Point of zero charge of an amphoteric abrasive from two surface pK values

THE QUESTION AND THE CONVENTIONS

Student: You claim that a titania abrasive in sodium chloride solution loses its net surface charge at pH = (pK₁ + pK₂)/2, and that neither the site density nor the capacitance enters. Both of them enter the charge. Why should they drop out of its zero?

Lecturer: Let us fix the model before we argue about it. The particle carries one kind of surface group, MOH, where M is a surface titanium atom. The group can take up a proton or give one away:

MOH₂⁺ = MOH + H⁺, with constant K₁
MOH = MO⁻ + H⁺, with constant K₂

Both are written as dissociations, and pK = −log₁₀ K. The activity a of H⁺ in the bulk solution is relative to 1 mol/L, and pH = −log₁₀ a. The bulk solution is the zero of electric potential. Sodium and chloride ions screen the surface but do not bind to it.

Student: And "surface charge" means what?

Lecturer: The net charge of the groups. Let θ₊, θ₀ and θ₋ be the fractions of groups present as MOH₂⁺, MOH and MO⁻, so that θ₊ + θ₀ + θ₋ = 1. With Nₛ groups per area and elementary charge e,

σ₀ = e Nₛ (θ₊ − θ₋).

The point of zero charge is the pH at which σ₀ = 0. It requires θ₊ = θ₋, which leaves room for charged groups in equal numbers.

FIRST DERIVATION: MASS ACTION AND THE SURFACE POTENTIAL

Student: Then write the two mass-action laws, set θ₊ = θ₋, and you are done in one line. But I object to that line. The protons at the surface feel a potential, so their activity there isn't the bulk activity.

Lecturer: The objection is right, so we put the potential in. Let ψ₀ be the mean potential at the plane of the groups. A proton has the same electrochemical potential there as in the bulk:

kT ln aₛ + eψ₀ = kT ln a, so aₛ = a exp(−eψ₀/kT).

The mass-action laws hold with the local activity aₛ:

K₁ = θ₀ aₛ/θ₊ and K₂ = θ₋ aₛ/θ₀.

Solve each for a charged fraction:

θ₊ = θ₀ aₛ/K₁ and θ₋ = θ₀ K₂/aₛ.

Their difference gives the charge:

σ₀ = e Nₛ θ₀ (aₛ/K₁ − K₂/aₛ) = e Nₛ θ₀ (aₛ² − K₁K₂)/(K₁ aₛ).

Everything outside the last bracket of the numerator is positive. So σ₀ has the sign of aₛ − a₀, where a₀ = √(K₁K₂).

Student: That fixes the surface activity at zero charge. You promised me the bulk pH. Between them stands exp(−eψ₀/kT), and ψ₀ depends on the capacitance.

Lecturer: It does, and we need one property of that dependence. With no bound ions, the potential at the groups comes from their own charge and from the ions that this charge attracts or repels. I take as a premise the sign rule: ψ₀ is positive when σ₀ is positive, negative when σ₀ is negative, and zero when σ₀ is zero.

Student: Show me a double layer that obeys it.

Lecturer: Take a flat surface, an ion-free inner layer of capacitance C per area, and beyond it a diffuse layer of Na⁺ and Cl⁻ in Gouy–Chapman theory. The inner layer drops σ₀/C. Grahame's relation for a 1:1 salt of number density n in a liquid of relative permittivity ε gives the rest:

ψ₀ = σ₀/C + (2kT/e) asinh(σ₀/σ*), with σ* = √(8 ε ε₀ kT n).

Both terms carry the sign of σ₀ and vanish with it, for every positive C and n. The sign rule holds.

Student: So at σ₀ = 0 the potential is zero, aₛ equals a, and a = a₀. I accept that if the charge is zero, then the pH is the mean of the pKs. But you've shown one direction. Could the surface sit at that pH and still be charged, held there by its own potential?

Lecturer: Suppose it is, with a = a₀ and σ₀ > 0. The sign rule gives ψ₀ > 0, hence aₛ < a = a₀. But the charge has the sign of aₛ − a₀, which is now negative. That contradicts σ₀ > 0. With σ₀ < 0 all the signs reverse and the contradiction is the same. The state σ₀ = 0, ψ₀ = 0 satisfies all the equations, so it is the equilibrium.

Student: And away from that pH?

Lecturer: Use the same argument. Let a > a₀, which means a lower pH. If σ₀ were zero or negative, ψ₀ would be zero or negative, so aₛ ≥ a > a₀, and the charge would have to be positive. This contradiction leaves σ₀ > 0. For a < a₀ the reversed argument leaves σ₀ < 0. The charge therefore vanishes at one pH:

pH at zero charge = −log₁₀ √(K₁K₂) = (pK₁ + pK₂)/2.

Student: Nₛ appeared as a positive factor and C appeared inside a function that vanishes at zero charge. So they scale the charge without moving its zero.

Lecturer: Yes, and that completes the first derivation.

NUMBERS FOR A MODEL SLURRY

Student: I'd like to see two double layers that disagree everywhere else.

Lecturer: Take a model titania abrasive with assumed pK₁ = 3.4 and pK₂ = 8.2. The slurry holds 10 mol/m³ of NaCl at 298 K, and the liquid has an assumed relative permittivity of 80. Surface A has an assumed 5 groups per nm² and an assumed C of 1 F/m². Surface B has an assumed 2 groups per nm² and an assumed C of 0.5 F/m². The mean of the pKs is 5.8.

For each pH, insert the relation for ψ₀ into the mass-action laws and solve for σ₀. In elementary charges per nm²:

pH 4.8: surface A 0.0426, surface B 0.0261
pH 5.8: surface A 0, surface B 0
pH 6.8: surface A −0.0426, surface B −0.0261

One pH unit below the zero, surface A carries more charge than surface B. Both change sign at the same pH. These charges belong to the model, since they rest on the assumed parameters.

Solving the mass-action laws together with the relation for ψ₀ over a whole range of pH gives σ₀/e as a curve for each surface, with pK₁ = 3.4, pK₂ = 8.2, 10 mol/m³ of NaCl, a temperature of 298 K and a relative permittivity of 80 held fixed. Surface A keeps its 5 groups per nm² and 1 F/m², and surface B its 2 groups per nm² and 0.5 F/m². The curve for A is the steeper one at the zero, yet both pass through zero charge at pH 5.8, the mean of the pKs.

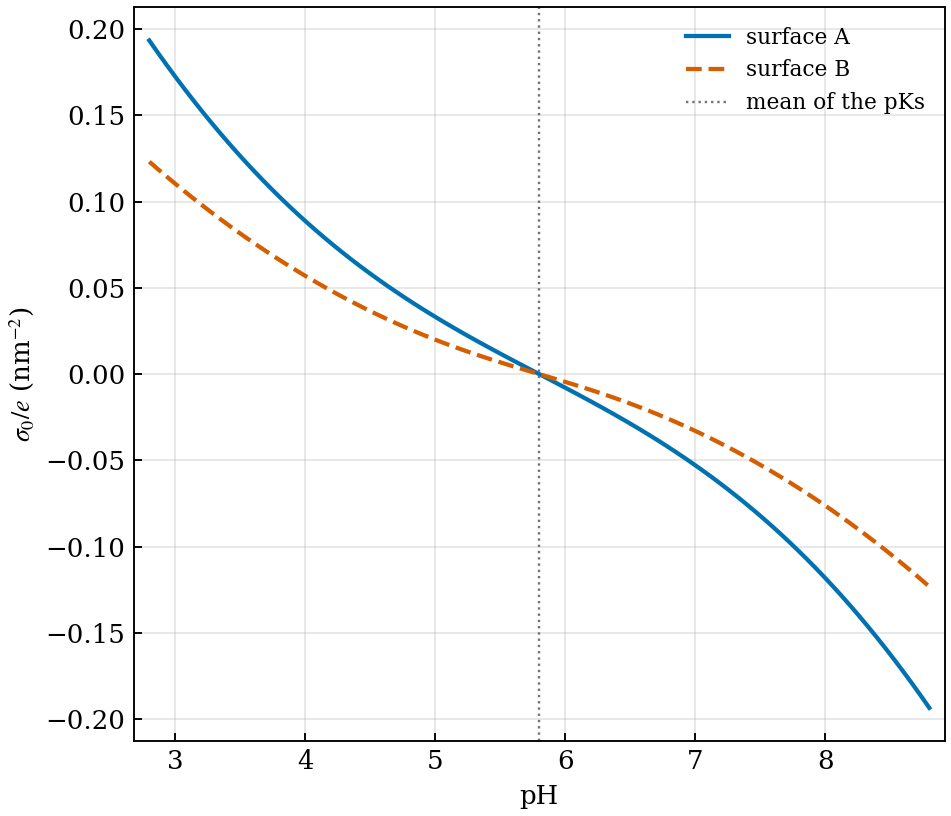

Student: The values above and below the zero are mirror images. Is that an accident?

Lecturer: No. Set u = ln(aₛ/a₀) and r = √(K₂/K₁). Then aₛ/K₁ = r eᵘ and K₂/aₛ = r e⁻ᵘ, and the charge becomes

σ₀ = 2 e Nₛ r sinh u/(1 + 2r cosh u), with u = (pH₀ − pH) ln 10 − eψ₀/kT,

where pH₀ is the mean of the pKs. This expression is odd in u, and our relation between ψ₀ and σ₀ is odd too. Reverse the sign of pH₀ − pH, and reversing ψ₀ and σ₀ solves the equations again.

Student: Does the distance between the pKs do anything at the zero itself?

Lecturer: It sets how many groups are charged there. At u = 0 the charged fraction is

θ₊ + θ₋ = 2r/(1 + 2r), with r = 10^(−(pK₂ − pK₁)/2).

For our model that is 0.79 percent of the groups, half of them positive and half negative. Moving the pKs apart by equal and opposite steps lowers this fraction and leaves the zero in place.

SECOND DERIVATION: COUNTING CHARGE PATTERNS

Student: I have a deeper complaint. You gave every group the same mean potential. Real charges are discrete. A group next to an MOH₂⁺ feels something different from a group next to an MO⁻. Maybe the neat answer comes from the averaging.

Lecturer: Then let us derive it without a mean potential. Take N groups at fixed positions, numbered i = 1 to N. Group i holds nᵢ protons, where nᵢ = 0, 1 or 2 stands for MO⁻, MOH or MOH₂⁺. Its charge in units of e is qᵢ = nᵢ − 1. The solution acts as a reservoir of protons with activity a.

Start with a single group without neighbours. The two equilibria fix the ratios of its probabilities:

P(1)/P(0) = a/K₂ and P(2)/P(1) = a/K₁.

So its three states have the statistical weights

MO⁻: 1
MOH: a/K₂
MOH₂⁺: a²/(K₁K₂)

Student: And now the neighbours.

Lecturer: Let W(q₁, …, q_N) be the free energy of interaction for a given pattern of charges, after averaging over all positions of the salt ions. The pattern then has as its weight the product of the single-group weights times exp(−W/kT).

Student: Do we have to calculate W for thousands of groups in salt water?

Lecturer: No, we need its symmetry instead of its value. The premise is that the salt cations and anions of the model differ in the sign of their charge alone, that the liquid and the solid respond as linear dielectrics, and that the salt does all the screening. Reverse the charge of every group, and at the same time exchange the roles of cations and anions. Every electrostatic energy is a sum of products of two charges, so none changes. The average over the ions runs over the same set of energies. Hence

W(−q₁, …, −q_N) = W(q₁, …, q_N).

Student: That symmetry concerns the salt. The protons on the groups have no such symmetry, because MOH₂⁺ and MO⁻ have different chemistry.

Lecturer: Their chemistry sits in the single-group weights. Write a = t a₀, again with a₀ = √(K₁K₂), and let b = √(K₁/K₂). The weights become 1, t b and t². Dividing all three by t leaves the probabilities as they were:

MO⁻: 1/t
MOH: b
MOH₂⁺: t

So each group contributes t to the power qᵢ, times b if it is neutral. For the whole pattern, with total charge Q = q₁ + … + q_N and with m neutral groups,

weight = t^Q × b^m × exp(−W/kT).

The last two factors stay the same when every charge is reversed. The whole difference between positive and negative charge is now in t^Q.

Student: And at t = 1 that factor is one.

Lecturer: Then each pattern has the same weight as its reverse, and their contributions to the mean charge cancel in pairs. The mean of Q is zero at a = a₀, which is pH = (pK₁ + pK₂)/2.

Student: I'll ask again whether this is the single zero.

Lecturer: Collect the patterns by their total charge. Let S_Q be the sum of b^m exp(−W/kT) over all patterns with total charge Q. Symmetry gives S₋Q = S_Q. With Z the sum of all weights, the mean charge is

⟨Q⟩ = (1/Z) Σ Q (t^Q − t^(−Q)) S_Q, summed over Q = 1 to N.

Every S_Q is positive. For t > 1 every term is positive, and for t < 1 every term is negative. So ⟨Q⟩ vanishes at t = 1 and at no other positive t. A lower pH makes the particle positive on average, and a higher pH makes it negative.

Student: Give me a case small enough to check by hand.

Lecturer: Take two groups with W = w kT q₁q₂. Total charge 1 arises in two ways, each with one neutral group, so S₁ = 2b. Total charge 2 arises in one way, with S₂ = e^(−w). Thus

Z⟨Q⟩ = 2b (t − 1/t) + 2e^(−w) (t² − 1/t²).

Both brackets vanish at t = 1. The coupling w changes the size of the charge and leaves its zero alone.

Student: Two groups are symmetric anyway. Try three with unequal couplings.

Lecturer: Let W/kT = 1 q₁q₂ + 0.5 q₂q₃ + 0.2 q₁q₃, with all three couplings assumed. Take the pKs of our model slurry, sum over the 3³ patterns with the original weights in a, K₁ and K₂, and search for the pH at which ⟨Q⟩ = 0. The search returns pH 5.800, which is the mean of the two pKs.

Student: One more attempt. Charging a group costs energy even when it has no neighbours, because its field has to be set up in the solid and the liquid. Doesn't that shift the pKs?

Lecturer: It shifts each of them. Suppose the K values leave that energy out. Add s kT q² for each group, which multiplies the weights of both charged states by e^(−s). The effective constants become K₁e^s and K₂e^(−s). So pK₁ falls by s/ln 10 and pK₂ rises by the same amount. The product K₁K₂ and the mean of the pKs stay the same.

WHAT EACH ROUTE ASSUMES

Student: Both routes end at the same pH. What did I have to accept for each?

Lecturer: They share four premises. There is one kind of group with two proton steps. The groups are at equilibrium with the solution. The net charge is that of the groups alone. And no ion other than H⁺ binds to them.

The first route adds three premises:

1. Every group feels the same mean potential ψ₀.
2. Apart from that potential, MOH₂⁺ and MO⁻ have equal activity coefficients. If these were γ₊ and γ₋, the product of the mass-action laws would read K₁K₂ = aₛ² θ₋γ₋/(θ₊γ₊), and equal fractions would give aₛ = √(K₁K₂) when γ₊ = γ₋.
3. The potential obeys the sign rule. The proof used no particular capacitance.

The second route drops the mean potential and keeps each group's surroundings. It adds these premises:

1. The groups sit at fixed positions and interact through W.
2. W stays the same when all group charges are reversed. We obtained this from salt ions that differ in sign alone, linear dielectrics, and screening by the salt.

Student: What happens if that symmetry fails?

Lecturer: Take one group and let its positive state cost an extra free energy d kT that the negative state doesn't pay. The weights of the charged states are then 1 and a²e^(−d)/(K₁K₂). They are equal when a² = K₁K₂e^d, so

pH at zero charge = (pK₁ + pK₂)/2 − d/(2 ln 10).

For an assumed d = 1 the zero moves down by 0.22 pH units. So the symmetry is a working part of the second proof.

Student: And if sodium does bind?

Lecturer: Let MO⁻ + Na⁺ = MONa have constant K_Na, with the sodium in the plane of the groups. Bound sodium cancels the charge of its group, so the total charge in that plane is still e Nₛ (θ₊ − θ₋). At pH = (pK₁ + pK₂)/2 the state ψ₀ = 0 with θ₊ = θ₋ solves the equations, and the total charge is zero. The charge due to protons alone also counts the groups under the sodium. Per group it is

θ₊ − θ₋ − θ_Na = −θ_Na = −K_Na a_Na θ₋,

where θ_Na is the fraction of groups holding sodium and a_Na is the sodium activity. This is negative. With bound sodium, "zero charge" therefore needs a statement of which charge is meant. Without bound ions the two charges are the same, and both vanish at pH = (pK₁ + pK₂)/2.